# Solid–liquid coexistence in a capped silicon film: inferring the reflectivity jump

## Model

A uniform laser flux $I$ heats a silicon film under an antireflective oxide cap. Premises:

- Solid and liquid domains extend through the film; the liquid area fraction is $f$.
- Lateral heat flow averages the absorbed power, so the whole film is at the melting temperature $T_m$.
- At $T_m$ the film loses a heat flux $Q$, independent of $f$ and $I$.
- $R_s$ and $R_l$ are the reflectances of the whole stack, cap included, over solid and liquid. The jump $\Delta R=R_l-R_s$ is positive, and $R_l<1$.
- Reflectances add by area: $R=R_s+f\,\Delta R$. Light that is not reflected is absorbed in the film.

With $H$ the latent heat per unit film area, the energy balance is

$$H\frac{df}{dt}=I(1-R_s-f\,\Delta R)-Q .$$

Its steady state is

$$f=\frac{I(1-R_s)-Q}{I\,(R_l-R_s)},\qquad I_s\equiv\frac{Q}{1-R_s}<I<I_l\equiv\frac{Q}{1-R_l}. \tag{1}$$

The window is the condition $0<f<1$. A deviation from (1) decays as $\exp(-I\,\Delta R\,t/H)$: extra liquid reflects more light and refreezes. For $\Delta R<0$ it would grow.

Inside the window the absorbed flux equals $Q$, so

$$R=1-\frac{Q}{I}. \tag{2}$$

## Data

The readings are made up for this exercise; what follows from them describes the model film.

| $I$ (kW/cm²) | liquid fraction $f$ | mean reflectance $R$ |
|---|---|---|
| 5.5 | 0.21 | 0.167 |
| 6.0 | 0.34 | 0.229 |
| 6.5 | 0.52 | 0.296 |
| 7.5 | 0.75 | 0.382 |
| 8.5 | 0.89 | 0.462 |

Errors are independent and Gaussian, with standard deviations $\sigma_f$ = 0.02 and $\sigma_R$ = 0.005. The flux is taken as free of random error.

Wanted: $Q$, $R_s$, $R_l$ and the window, with uncertainties.

## Inversion

Multiplying $1-R_s$, $1-R_l$ and $Q$ by a common factor leaves (1) unchanged. The fractions therefore fix $I_s$ and $I_l$, but not the three parameters separately. The reflectances supply the missing scale through (2).

Put $x=1/I$, and let $\langle\cdot\rangle$ denote the mean over the $N=5$ points. Both laws become linear:

$$1-R=Qx,\qquad f=f_0-b\,(x-\langle x\rangle),\qquad b=\frac{Q}{\Delta R}.$$

Here $f_0$ is the fraction at $x=\langle x\rangle$. The sum $\chi^2$ of squared residuals, each divided by its variance, splits into a part in $Q$ and a part in $f_0$ and $b$. Minimising gives

$$Q=\frac{\sum_j x_j(1-R_j)}{\sum_j x_j^2},\qquad f_0=\langle f\rangle,\qquad b=-\frac{\sum_j (x_j-\langle x\rangle)f_j}{S},$$

with $S=\sum_j(x_j-\langle x\rangle)^2$.

Extrapolate the fitted line to $f=\varphi$, where $\varphi=0$ stands for the solid (index $s$) and $\varphi=1$ for the liquid (index $l$):

$$\frac{1}{I_\varphi}=\langle x\rangle+\frac{f_0-\varphi}{b},\qquad R_\varphi=1-\frac{Q}{I_\varphi}. \tag{3}$$

## Propagation of errors

Each estimator is linear in the readings, so its variance is the sum of its squared weights times the variance of a reading:

$$\sigma_Q^2=\frac{\sigma_R^2}{\sum_j x_j^2},\qquad \sigma_{f_0}^2=\frac{\sigma_f^2}{N},\qquad \sigma_b^2=\frac{\sigma_f^2}{S}.$$

The three are uncorrelated: $Q$ uses separate readings, and the covariance of $f_0$ and $b$ is proportional to $\sum_j(x_j-\langle x\rangle)=0$.

Differentiating (3), to first order in the errors,

$$\delta I_\varphi=-\frac{I_\varphi^2}{b}\left[\delta f_0-(f_0-\varphi)\frac{\delta b}{b}\right],$$

$$\delta R_\varphi=-(1-R_\varphi)\frac{\delta Q}{Q}-\Delta R\left[\delta f_0-(f_0-\varphi)\frac{\delta b}{b}\right].$$

The common bracket has the variance

$$w_\varphi^2=\frac{\sigma_f^2}{N}+(f_0-\varphi)^2\,\frac{\sigma_b^2}{b^2},$$

which grows with the distance of extrapolation. Hence

$$\sigma_{I_\varphi}=\frac{I_\varphi^2}{b}\,w_\varphi,\qquad \sigma_{R_\varphi}^2=(1-R_\varphi)^2\frac{\sigma_Q^2}{Q^2}+(\Delta R)^2w_\varphi^2. \tag{4}$$

The errors of $R_s$ and $R_l$ are correlated, so the error of the jump is taken from $\Delta R=Q/b$:

$$\left(\frac{\sigma_{\Delta R}}{\Delta R}\right)^2=\frac{\sigma_Q^2}{Q^2}+\frac{\sigma_b^2}{b^2}.$$

## Results

The fitted line has $f_0$ = 0.542 ± 0.009 and $b$ = 10.94 ± 0.39 kW/cm².

| Quantity | Value | Standard deviation |
|---|---|---|
| $Q$ (kW/cm²) | 4.598 | 0.015 |
| $R_s$ | 0.079 | 0.009 |
| $R_l$ | 0.500 | 0.008 |
| $\Delta R$ | 0.420 | 0.015 |
| $I_s$ (kW/cm²) | 4.99 | 0.05 |
| $I_l$ (kW/cm²) | 9.19 | 0.14 |

All five fluxes lie inside the inferred window, and $\Delta R>0$, as the model requires. The minimum $\chi^2$ = 6.7 lies within one standard deviation of its expectation, $2N-3=7$.

The readings of $f$ and $R$ are compared with the fitted laws (1) and (2), drawn against $I$ for $Q$ = 4.598 kW/cm², $R_s$ = 0.079 and $R_l$ = 0.500. Between $I_s$ and $I_l$ the fraction rises from 0 to 1 and the reflectance from $R_s$ to $R_l$; outside this window the curves are held at their single-phase values. The readings reach neither edge, so both edges and both reflectances come from the extrapolation (3).

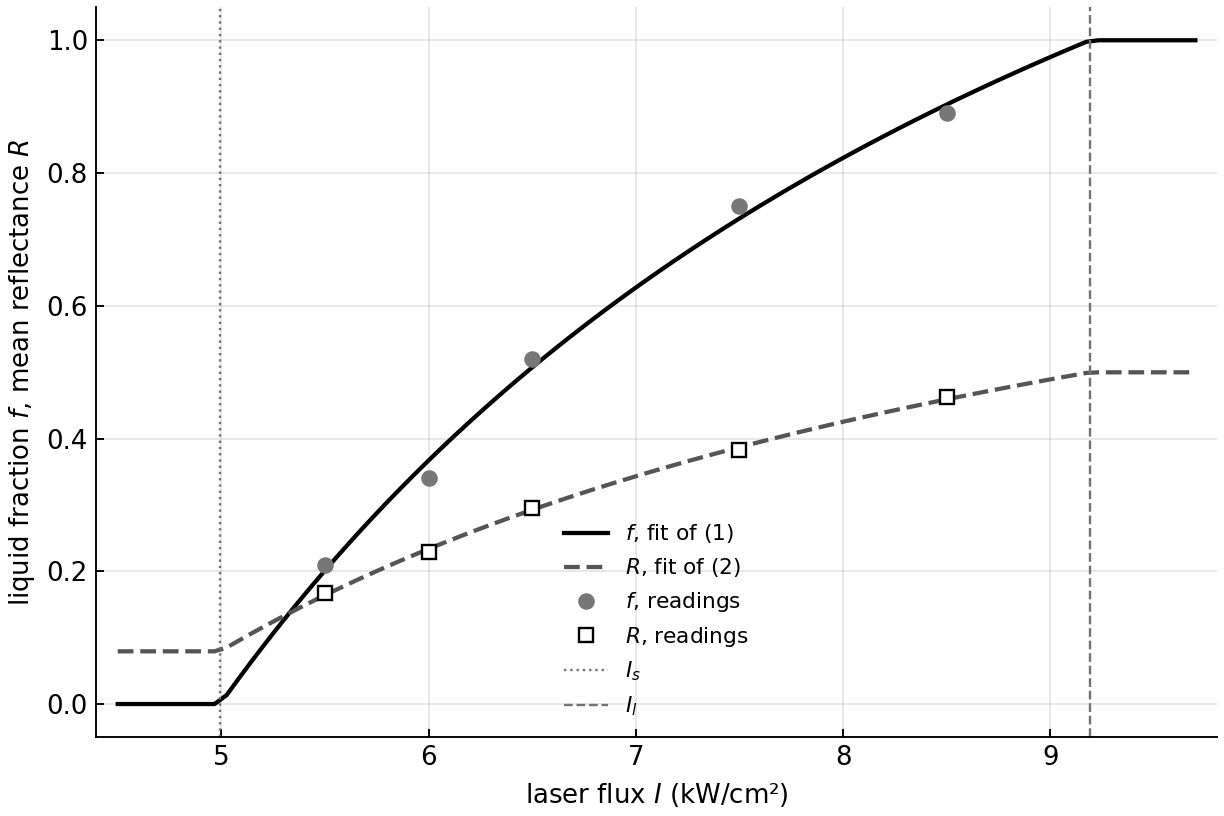

## Consequences

- **Antireflective cap.** A small $R_s$ is the difference of two nearly equal numbers in (3), and its error (4) stays finite as $R_s\to0$. Its relative error is 12 %, against 1.6 % for $R_l$.
- **Limiting measurement.** The fractions contribute 90 % of the variance of $R_s$. Halving $\sigma_f$ therefore gains more than halving $\sigma_R$.
- **Flux calibration.** A common factor in all values of $I$ multiplies $Q$, $b$, $I_s$ and $I_l$ by that factor. It cancels from $R_s$ and $R_l$.
- **Offset in the fractions.** Adding $\eta$ to every $f_j$ shifts $f_0$ by $\eta$ and leaves $b$ and $Q$ unchanged. Both reflectances shift by $-\eta\,\Delta R$, and the inferred jump is unaffected.